# The 120° state on the wrong manifold: $S^2$ in place of SO(3)

Lines W1–W3 below are **wrong**: they give a noncollinear state the order-parameter manifold of a collinear magnet. The three comments before them are sound and also serve the repair.

## Premises

**The model.** Triangular layers of LiCrO₂ are represented by classical unit spins with an assumed nearest-neighbour exchange $J>0$, $H=J\sum_{\langle ij\rangle}\mathbf S_i\cdot\mathbf S_j$. All results belong to this model. Up to a constant, $H$ is $J/4$ times the sum of the squared total spins of the triangles, so it is minimised by

$$\mathbf S_i=\mathbf e_1\cos(\mathbf Q\cdot\mathbf x_i)+\mathbf e_2\sin(\mathbf Q\cdot\mathbf x_i).$$

Here $\mathbf e_1,\mathbf e_2$ are orthonormal, and $\mathbf Q\cdot\boldsymbol\delta\equiv2\pi/3$ modulo $2\pi$ for three bond vectors $\boldsymbol\delta$ of length $a$ that sum to zero. The area per site is $\sqrt3a^2/2$, and $\sum_\delta(\mathbf q\cdot\boldsymbol\delta)^2=\tfrac32q^2a^2$.

**The flow.** Take smooth fields without vortices, weak coupling and $d=2+\epsilon$. With lengths in cutoff units, write

$$\frac{H}{k_BT}=\frac1{4\pi}\int d^dx\,G_{ij}\nabla\phi^i\cdot\nabla\phi^j .$$

Friedan's two-loop equation in minimal subtraction, with $\ell$ the logarithm of the length scale, is

$$\frac{dG_{ij}}{d\ell}=\epsilon G_{ij}-R_{ij}-\tfrac12R_{iklm}R_j{}^{klm}.$$

In a frame that diagonalises the metric and the curvature operator, with sectional curvatures $K_{ab}$, each diagonal entry $G_a$ obeys

$$\frac{d\ln G_a}{d\ell}=\epsilon-\sum_{b\ne a}\left(K_{ab}+K_{ab}^2\right).\tag{1}$$

**Spheres.** If $G$ is $1/u$ times the metric of the unit sphere $S^{N-1}$, the sum has $N-2$ terms with $K_{ab}=u$:

$$\frac{du}{d\ell}=-\epsilon u+(N-2)(u^2+u^3).\tag{2}$$

To second order the fixed point is $u_*=\epsilon/(N-2)-\epsilon^2/(N-2)^2$. The slope of the flow there is

$$\frac1\nu=\epsilon+\frac{\epsilon^2}{N-2}+O(\epsilon^3).\tag{3}$$

## The wrong attempt

**W1.** "The direction $\mathbf n=\mathbf e_1$ of one sublattice fixes the ordered state, so the manifold is $S^2$ and $H=\tfrac12\rho\int d^dx\,(\nabla\mathbf n)^2$."

**W2.** "Twisting $\mathbf n$ in the spin plane by the angle $\mathbf q\cdot\mathbf x$ gives an energy per site $J\sum_\delta\cos(2\pi/3+\mathbf q\cdot\boldsymbol\delta)=-\tfrac32J+\tfrac38Jq^2a^2+\dots$, so a layer has $\rho=\sqrt3J/2$."

**W3.** "Put $N=3$ in (3). For a single layer, $\epsilon=0$, the one-loop flow is $d(1/u)/d\ell=-1$, starting from $1/u=2\pi\rho/k_BT$. The stiffness vanishes at a scale $\ell_{\rm w}$, which defines the one-loop correlation length $ae^{\ell_{\rm w}}$." The results are

$$\frac1{\nu_{\rm w}}=\epsilon+\epsilon^2,\qquad \ell_{\rm w}=\frac{\sqrt3\,\pi J}{k_BT}\qquad\textbf{(wrong)}.$$

## The symptom

**Count the zero modes.** Let $\varphi_i$ be the in-plane deviation angle of a spin and $z_i$ its component along $\mathbf e_3=\mathbf e_1\times\mathbf e_2$. The linear terms cancel in the sum over bonds. The quadratic part of one bond is $J[\tfrac14(\varphi_i-\varphi_j)^2+\tfrac14(z_i^2+z_j^2)+z_iz_j]$. With unitary Fourier transforms and $\gamma_{\mathbf k}=\tfrac13\sum_\delta\cos(\mathbf k\cdot\boldsymbol\delta)$,

$$H_2=\tfrac32J\sum_{\mathbf k}\left[(1-\gamma_{\mathbf k})|\varphi_{\mathbf k}|^2+(1+2\gamma_{\mathbf k})|z_{\mathbf k}|^2\right].$$

The first coefficient vanishes at $\mathbf k=0$. The second vanishes at the two inequivalent points $\pm\mathbf Q$, where $\gamma_{\mathbf k}=-\tfrac12$. The lattice has three Goldstone modes, whereas a field on $S^2$ has two.

## The faulty line

**It is W1.** A rotation about $\mathbf n$ leaves $\mathbf n$ fixed but moves the other two sublattices, and this is the missing mode. Specifying the state takes the whole frame $(\mathbf e_1,\mathbf e_2,\mathbf e_3)$, an element of SO(3). Spin rotations and reflections, combined with the O(2) that mixes $\mathbf e_1$ and $\mathbf e_2$, present this manifold as the coset written O(3)×O(2)/O(2), with discrete factors suppressed.

## The mended derivation

**Why there are two stiffnesses.** Twist the spins by $\mathbf q\cdot\mathbf x$ about a unit axis $\mathbf m$. The first-order terms cancel and induce no canting, because the vectors from a site to its three neighbours on one sublattice sum to zero. At second order a bond changes by

$$-\tfrac12J(\mathbf q\cdot\boldsymbol\delta)^2\left[\mathbf S_i\cdot\mathbf S_j-(\mathbf m\cdot\mathbf S_i)(\mathbf m\cdot\mathbf S_j)\right].$$

Averaged over the three sublattice pairs, the bracket is $-\tfrac12+\tfrac14(m_1^2+m_2^2)$. Define $\boldsymbol\omega$ by $d\mathbf e_a=\boldsymbol\omega\times\mathbf e_a$, and let $\omega_a$ be its components in the frame. With squares summed over the spatial derivatives,

$$H=\tfrac12\int d^dx\left[\rho_1(\omega_1^2+\omega_2^2)+\rho_3\omega_3^2\right],$$

where a layer has $\rho_1=\sqrt3J/4$ and $\rho_3=\sqrt3J/2$. Line W2 found $\rho_3$ and missed $\rho_1$. The metric is

$$G=\frac{\omega_1^2+\omega_2^2+r\,\omega_3^2}{t},\qquad t=\frac{k_BT}{2\pi\rho_1},\qquad r=\frac{\rho_3}{\rho_1},$$

and the flow starts at $r=2$.

**Where the curvatures come from.** The orthonormal vector fields of $G$ satisfy $[E_1,E_2]=\lambda_3E_3$ and its cyclic versions, with $\lambda_1=\lambda_2=\sqrt{t/r}$ and $\lambda_3=\sqrt{tr}$. By Koszul's formula, the covariant derivative along $E_a$ rotates the frame about $E_a$ at the rate $\mu_a=\tfrac12(\lambda_1+\lambda_2+\lambda_3)-\lambda_a$. The curvature operator is then diagonal, with $K_{12}=\lambda_3\mu_3-\mu_1\mu_2$ and cyclically:

$$K_{12}=t\left(1-\tfrac34r\right),\qquad K_{13}=K_{23}=\tfrac14tr .$$

**The two flow equations.** Inserting $G_1=1/t$ and $G_3=r/t$ in (1) gives

$$\frac{dt}{d\ell}=-\epsilon t+\left(1-\tfrac12r\right)t^2+\left(1-\tfrac32r+\tfrac58r^2\right)t^3,\tag{4}$$

$$\frac{dr}{d\ell}=r(1-r)\,t\left[1+\left(1-\tfrac12r\right)t\right].\tag{5}$$

For $0<r\le2$ the square bracket is positive, so $r$ is driven towards 1.

**Why $r=1$ means O(4).** Represent the frame by a unit quaternion $\mathbf w\in S^3$. A rotation through a small angle moves $\mathbf w$ by half that angle, so $\omega_1^2+\omega_2^2+\omega_3^2=4\,d\mathbf w\cdot d\mathbf w$. At $r=1$, therefore, $G$ is the round metric of $S^3$ with $u=t/4$, invariant under O(4) acting on $\mathbf w$. Equation (4) becomes (2) with $N=4$. The identification $\mathbf w\sim-\mathbf w$, which turns $S^3$ into SO(3), leaves the local curvature unchanged and does not enter (1).

**Exponent and stability.** For small $\epsilon>0$ the fixed point lies at $r_*=1$, $t_*=2\epsilon-\epsilon^2+O(\epsilon^3)$. The right side of (5) vanishes there for every $t$, so the linearised flow is triangular. Its eigenvalues are

$$\boxed{\frac1\nu=\epsilon+\frac{\epsilon^2}{2}+O(\epsilon^3)},\qquad y_r=-2\epsilon-\epsilon^2+O(\epsilon^3).$$

Since $y_r<0$, the difference between the stiffnesses is irrelevant, and the fixed point is stable within the critical surface.

**Where the wrong exponent lives.** On the line $r=0$, rotations about $\mathbf e_3$ cost nothing and (4) becomes (2) with $N=3$. At the fixed point on that line, (5) has the eigenvalue $t_*+t_*^2=\epsilon>0$. This point is unstable, and a flow from $r=2$ cannot reach it without crossing the invariant line $r=1$.

## The size of the error

**One layer.** At $\epsilon=0$ and one loop, (4) and (5) conserve $t^2(r-1)/r^2$, and $C=r/t$ obeys $dC/d\ell=-r^2/2$. The initial value is $C_0=2\pi\rho_3/k_BT=\ell_{\rm w}$. With $s=C/C_0$, the conserved quantity gives $r=1+s^2$. Both stiffnesses therefore vanish at $s=0$, on the scale

$$\ell_*=2C_0\int_0^1\frac{ds}{(1+s^2)^2}=\left(\frac12+\frac\pi4\right)\ell_{\rm w}.$$

The slip makes the logarithm of the one-loop length too small by 22.2%, independently of $J/T$. For an assumed $J/k_B=$ 100 K at $T=$ 25 K, it gives $\ell_{\rm w}=$ 21.8 instead of $\ell_*=$ 28.0. The model's one-loop length comes out too short by a factor of 500.

Integrating the one-loop flow at $\epsilon=0$ from $r=2$ gives the running stiffnesses $\rho_3$ and $\rho_1$, which are $s$ and $s/(1+s^2)$ in units of the initial $\rho_3$; plotted against $\ell/\ell_{\rm w}$, they do not depend on $J/T$. At first $\rho_3$ falls twice as fast as the straight line of W3, but as $r$ approaches 1 the two stiffnesses merge and fall only half as fast as that line. They therefore outlast the single stiffness on $S^2$ and vanish together at $\ell_*/\ell_{\rm w}=$ 1.29.

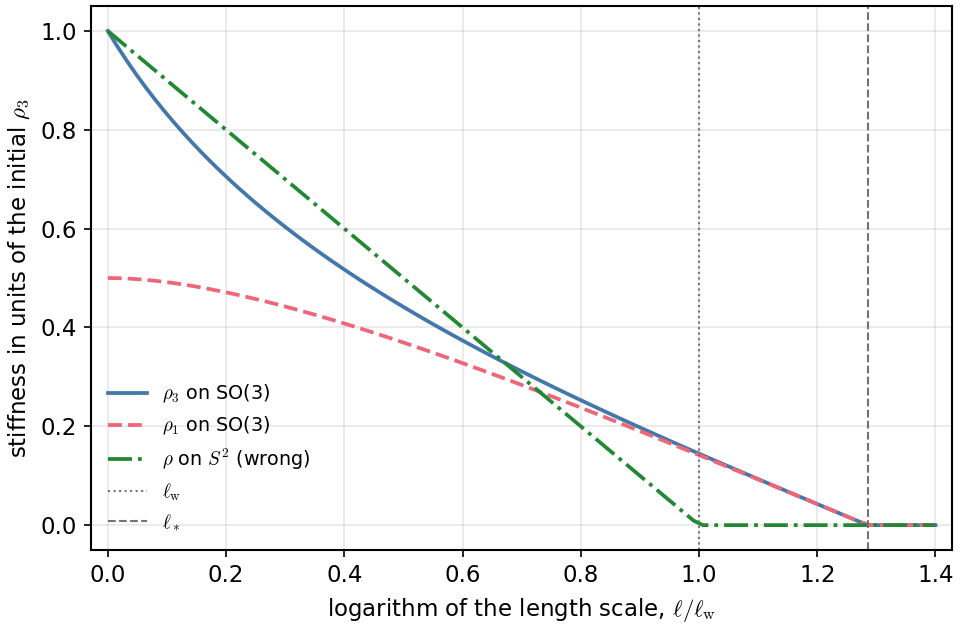

**A stack of layers.** An assumed ferromagnetic coupling between vertically adjacent spins preserves the 120° state and the manifold SO(3), and makes $d=3$. The two series for $1/\nu$ agree at first order and differ by $\epsilon^2/2$ at second order. Truncating them there and setting $\epsilon=1$ gives $\nu_{\rm w}=$ 0.500 instead of $\nu=$ 0.667. Within this truncation, the collinear manifold lowers the exponent by 25%.